## If I change one condition, which way does retarded silicon self-diffusion move?

My starting point is a model of silicon isotope layers under dry oxidation at 1000 °C. I compare the self-diffusivity $D$ during oxidation with its equilibrium value $D^*$ at the same temperature, $R=D/D^*$. The question: what happens to $R$, and to the mechanism share I may infer from it, when I change the injection, the temperature or the recombination?

### The relation I need

Premises:

- Self-diffusion runs through interstitials (I) and vacancies (V) alone: $D=a_IC_I+a_VC_V$. The coefficients $a_I,a_V$ depend on temperature, not on oxidation, and are the same for all isotopes.
- Concentrations are uniform across the layers.
- Recombination is in local equilibrium: $C_IC_V=C_I^*C_V^*$.
- Oxidation injects interstitials, so $s=C_I/C_I^*>1$.

Let $F=a_IC_I^*/D^*$ be the equilibrium interstitial share, $0<F<1$. Mass action gives $C_V/C_V^*=1/s$, hence

$$R=Fs+\frac{1-F}{s}.$$

Completing a square,

$$R-2\sqrt{F(1-F)}=\left(\sqrt{Fs}-\sqrt{\frac{1-F}{s}}\right)^2\ge 0 .$$

So $R$ has the floor $R_{\min}=2\sqrt{F(1-F)}$, reached at $s_m=\sqrt{(1-F)/F}$. There the two mechanisms carry equal parts of $D$.

To read this backwards, I square the bound: $R^2\ge 4F(1-F)=1-(1-2F)^2$. For $R<1$ this means

$$F\le\frac{1-\sqrt{1-R^2}}{2}\quad\text{or}\quad F\ge\frac{1+\sqrt{1-R^2}}{2}.$$

The direction of injection picks the branch. I factor

$$R-1=\frac{(s-1)\,[Fs-(1-F)]}{s}.$$

With $s>1$, retardation requires $Fs<1-F$, so $F<1/(1+s)<1/2$. The lower branch holds.

For the reference state I assume $F=$ 0.2 and $s=$ 1.5. Then $R=$ 0.833, and the floor is 0.800. These numbers, and those below, belong to the model.

### Change 1: stronger interstitial injection

**Reasoning.** My first impulse is "more injection, more retardation". The logarithmic slope corrects it:

$$\frac{d\ln R}{d\ln s}=2\varphi-1,\qquad \varphi=\frac{Fs}{R},$$

where $\varphi$ is the interstitial share during oxidation. While vacancies carry more than half of $D$, extra injection lowers $R$. Past $s_m$ it raises $R$, and past $s=s_m^2=(1-F)/F$ the retardation has become enhancement. The further drop available from the reference state is capped at $R-R_{\min}$.

The rising interstitial part $Fs$ and the falling vacancy part $(1-F)/s$ are compared with their sum $R$ as $s$ grows, at fixed $F=$ 0.2. The sum falls from 1 to its minimum where the two parts cross, at $s_m=$ 2. It then climbs back through 1 at $s=$ 4, and beyond that the interstitial part carries most of the enhancement.

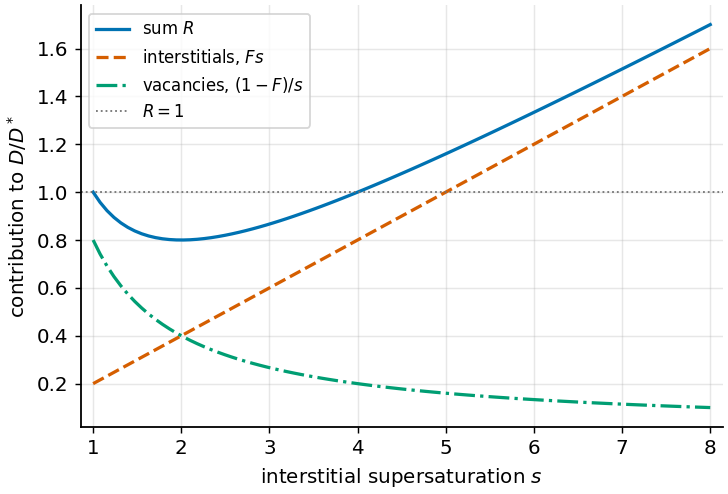

**Calculation.** At the reference state the slope is −0.280: to first order, a 1 % rise in $s$ lowers $R$ by 0.280 %. The largest further drop is 0.0333. Two larger assumed supersaturations complete the table.

| $s$ | $R$ | $\varphi$ |
|---|---|---|
| 1.5 | 0.833 | 0.360 |
| 2 (minimum) | 0.800 | 0.500 |
| 3 | 0.867 | 0.692 |
| 6 | 1.33 | 0.900 |

The curve also repeats itself: $s$ and $s_m^2/s$ give the same $R$. Raising $s$ from 1.5 to 2.67 therefore leaves $R$ unchanged. One reading of $R$ below 1 and above the floor, even with $F$ known, leaves two candidates for $s$.

### Change 2: inject vacancies instead

**Reasoning.** I replace the oxidising surface by a vacancy source of equal strength, so that $s\to1/s$. The dominant carrier is now in excess, so $R$ must rise above 1. The size follows from adding the two expressions:

$$R(s)+R(1/s)=s+\frac1s .$$

**Calculation.** $R$ goes from 0.833 to 1.33. The sum of the two readings no longer contains $F$, so the pair determines $s+1/s$ without any assumption about the mechanism share.

### Change 3: pulse the oxidation, keeping the mean of $s$

**Reasoning.** The variance of an isotope layer grows by $2\int D\,dt$, so the layer reports the time average of $R$. Let $s$ spend equal times at $m-d$ and $m+d$, with $0<d<m$, switching instantly. The interstitial term keeps its mean. The vacancy term contains $1/s$, which is convex, so its mean rises:

$$\Delta R=(1-F)\,\frac{d^2}{m(m^2-d^2)}>0 .$$

Pulsing weakens the retardation. The floor survives, because an average of values that each lie at or above $R_{\min}$ lies there too.

**Calculation.** With $m=$ 1.5 and an assumed $d=$ 0.5, $R$ rises by 0.0667, to 0.900. The share bound may thus be applied to the averaged reading, although that reading no longer corresponds to the mean $s$.

### Change 4: raise the temperature at fixed $s$

**Reasoning.** Let the two equilibrium contributions to $D^*$ follow Arrhenius laws with constant prefactors and activation energies $Q_I,Q_V$. Then

$$\frac{F_2}{1-F_2}=\frac{F_1}{1-F_1}\exp\!\left[\frac{Q_I-Q_V}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

If $Q_I>Q_V$, heating raises $F$. At fixed $s>1$,

$$\Delta R=\left(s-\frac1s\right)(F_2-F_1)>0,$$

so the retardation weakens. As long as $F$ stays below 1/2, the floor rises as well.

**Calculation.** I assume $Q_I-Q_V=$ 0.5 eV and go from 1000 °C to 1100 °C. The share rises from 0.2 to 0.258, $R$ from 0.833 to 0.882, and the floor from 0.800 to 0.875. With $Q_I<Q_V$ the sign of $\Delta R$ would reverse.

### Change 5: let recombination lag

**Reasoning.** Now I drop mass action and write $C_IC_V=p\,C_I^*C_V^*$ with $p>1$. At the same $s$ there are more vacancies, so $R$ rises:

$$R=Fs+\frac{p(1-F)}{s}\ge2\sqrt{pF(1-F)},\qquad \Delta R=\frac{(p-1)(1-F)}{s}.$$

For $R<1$ and $s>1$ the lower branch still applies, since removing the excess vacancies would make $R$ smaller still. The ceiling becomes

$$F\le\frac{1-\sqrt{1-R^2/p}}{2}.$$

**Calculation.** For an assumed $p=$ 1.2, $R$ rises from 0.833 to 0.940. Inserting this reading into the mass-action formula gives $F\le$ 0.329; the formula with $p$ gives $F\le$ 0.243. Both admit the model's own $F=$ 0.2. Ignoring a lag with $p>1$ therefore loosens the ceiling but does not falsify it.

### Change 6: a deeper retardation is read

**Reasoning.** Back to $p=1$, with the argument reversed. Write $F_c=(1-\sqrt{1-R^2})/2$ for the ceiling. Its slope is

$$\frac{dF_c}{dR}=\frac{R}{2\sqrt{1-R^2}}>0 .$$

A smaller $R$ lowers the ceiling on the interstitial share and raises the minimum vacancy share $1-F_c$ by the same amount.

**Calculation.** Take two hypothetical readings. For $R=$ 0.9, $F\le$ 0.282, so vacancies carry at least 71.8 % of equilibrium self-diffusion. For $R=$ 0.7, $F\le$ 0.143, and the vacancy share is at least 85.7 %. Neither statement needs a value of $s$; knowing that $s>1$ is enough.